## Free vacancies with saturable nitrogen traps: limits and scaling

**Student:** Why a quadratic? I would expect traps to remove a fixed fraction of the vacancies.

**Lecturer:** A filled trap stops binding. Take a uniform crystal with fixed total concentrations $V$ of vacancies and $N$ of nitrogen traps. The traps are identical and independent, each holds at most one vacancy, and all species are dilute and in equilibrium. If $c$ is the free concentration, $V-c$ traps are filled and $N-V+c$ are empty. Mass action, with binding constant $K$, gives

$$V-c=Kc\,(N-V+c).\tag{1}$$

The two roots have product $-V/K$, so one is positive:

$$c=\frac{1}{K}\cdot\frac{-[1+K(N-V)]+\sqrt{[1+K(N-V)]^2+4KV}}{2}.\tag{2}$$

**Student:** Then I have three parameters to explore.

**Lecturer:** Two suffice. $K$ is a volume, so $x=Kc$, $n=KN$ and $v=KV$ are dimensionless, and (1) becomes

$$v=x+\frac{nx}{1+x}.\tag{3}$$

The filled fraction of traps is $x/(1+x)$. Multiplying $V$, $N$ and $1/K$ by a common factor multiplies $c$ by that factor.

**Student:** Where is my fixed fraction, then?

**Lecturer:** At $x\ll1$. There (3) reads $v=(1+n)x-nx^2+\dots$, and inverting for small $v$ gives

$$c=c_0\,[1+\varepsilon+O(v^2)],\qquad c_0=\frac{V}{1+KN},\qquad \varepsilon=\frac{nv}{(1+n)^2}.$$

**Student:** You expanded in $KV$. Strong binding makes that large, even with few vacancies.

**Lecturer:** Then use a bound. Rearranging (3) gives

$$\frac{c}{c_0}-1=\frac{nx}{1+n+x}<x.$$

For $V<N$, equation (1) gives $x=(V-c)/(N-V+c)<V/(N-V)$. Therefore

$$0<\frac{c}{c_0}-1<\frac{V}{N-V}\tag{4}$$

for every $K$. A large excess of traps secures the linear law whatever the size of $KV$.

**Student:** And the other extremes?

**Lecturer:** Write (3) as $x=v/[1+n/(1+x)]$ or as $x=v-n+n/(1+x)$, and insert the leading value of $x$ on the right. For strong binding with $V<N$, iterate $x=(V-c)/(N-V+c)$ instead. Each row varies one of $V$, $N$, $K$ with the other two fixed.

| Limit | $c$ with its leading correction |
|---|---|
| $V\to\infty$ | $V-N+N/(KV)$ |
| $N\to0$ | $V\,[1-KN/(1+KV)]$ |
| $N\to\infty$ | $\dfrac{V}{KN}\left[1+\dfrac{KV-1}{KN}\right]$ |
| $K\to0$ | $V(1-KN)$ |
| $K\to\infty$, $V<N$ | $\dfrac{V}{K(N-V)}\left[1-\dfrac{N}{K(N-V)^2}\right]$ |
| $K\to\infty$, $V>N$ | $(V-N)\left[1+\dfrac{N}{K(V-N)^2}\right]$ |

**Student:** Your last two rows diverge at $V=N$, yet (2) is smooth.

**Lecturer:** Their relative corrections reach unity at $|V-N|=\sqrt{N/K}$, which sets the width of the saturation crossover. Put $V-N=z\sqrt{N/K}$ in (2) and let $n\to\infty$ at fixed $z$:

$$\frac{c}{\sqrt{N/K}}\to\frac{z+\sqrt{z^2+4}}{2}.$$

At $V=N$ itself, $x=(\sqrt{1+4n}-1)/2$, so $c=\sqrt{N/K}-(1/2)/K+\dots$ for large $n$. Under strong binding, $c$ thus scales as $K^{-1}$ below saturation, $K^{-1/2}$ at it and $K^0$ above it.

**Student:** So trapping starts to matter when the traps fill up?

**Lecturer:** Those are separate crossovers. Half the traps are filled at $x=1$, where (3) gives $V=N/2+1/K$. Half the vacancies are bound at $x=v/2$, where it gives

$$K\,(N-V/2)=1,\tag{5}$$

provided $N>V/2$. For $N\gg V$ this is $KN\approx1$, and the filled fraction of traps is just $(V/2)/N$.

**Student:** Which crossover does near-critical silicon meet?

**Lecturer:** By near-critical I mean that the ratio of pull rate to axial temperature gradient lies just above the value at which vacancies and self-interstitials annihilate completely, leaving a small $V$. Take a model crystal with assumed values $V$ = 10¹² cm$^{-3}$ and $N$ = 10¹⁴ cm$^{-3}$. Let

$$K=\rho^{-1}\exp(E_b/k_BT),$$

with no binding entropy, an assumed site density $\rho$ = 5 × 10²² cm$^{-3}$ and an assumed binding energy $E_b$ = 2.5 eV, positive for attraction. Equation (2) gives these values for the model:

| $T$ (K) | $KN$ | $KV$ | $c/V$ | $c/c_0-1$ (%) | $\varepsilon$ (%) |
|---|---|---|---|---|---|
| 1600 | 0.150 | 0.00150 | 0.870 | 0.0170 | 0.0170 |
| 1300 | 9.84 | 0.0984 | 0.0930 | 0.830 | 0.824 |
| 1000 | 7950 | 79.5 | 1.27 × 10⁻⁴ | 1.01 | 1.00 |

In the last row $KV$ exceeds unity, yet the deviation stays below the bound (4), 1.01 %. Since $V<N/2$, the traps cannot become half filled at any temperature. The crystal meets crossover (5), at

$$T_{1/2}=\frac{E_b}{k_B\ln[\rho/(N-V/2)]},$$

which is 1448 K.

**Student:** Can I at least say that doubling the traps halves the free vacancies?

**Lecturer:** That holds for $KN\gg1$ together with $N\gg V$, because then $c\approx c_0$ by (4) and $\partial\ln c_0/\partial\ln N=-n/(1+n)\approx-1$. Doubling $N$ multiplies $c$ by 0.885 at 1600 K and by 0.498 at 1000 K. With both conditions met,

$$c\approx\frac{V\rho}{N}\exp(-E_b/k_BT),$$

so the free concentration is proportional to the ratio of vacancies to traps and falls on cooling with activation energy $E_b$.

The free concentration $c$ from (2) is plotted against $V$ at the three temperatures of the table, with $N$ = 10¹⁴ cm$^{-3}$, $\rho$ and $E_b$ held fixed. At 1000 K it follows the linear law $c_0$ while $V\ll N$, rises steeply as the traps saturate near $V=N$, and then approaches $V-N$. The weaker binding at 1300 K broadens this crossover, and at 1600 K most vacancies are free at every $V$.

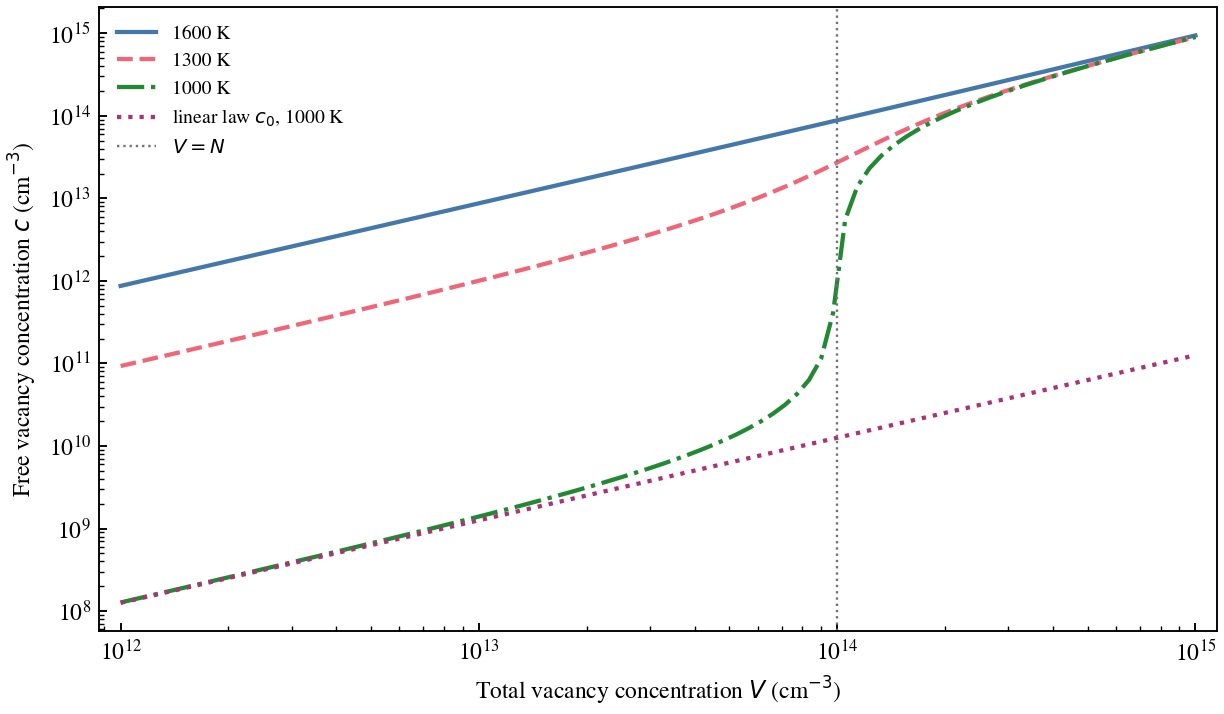

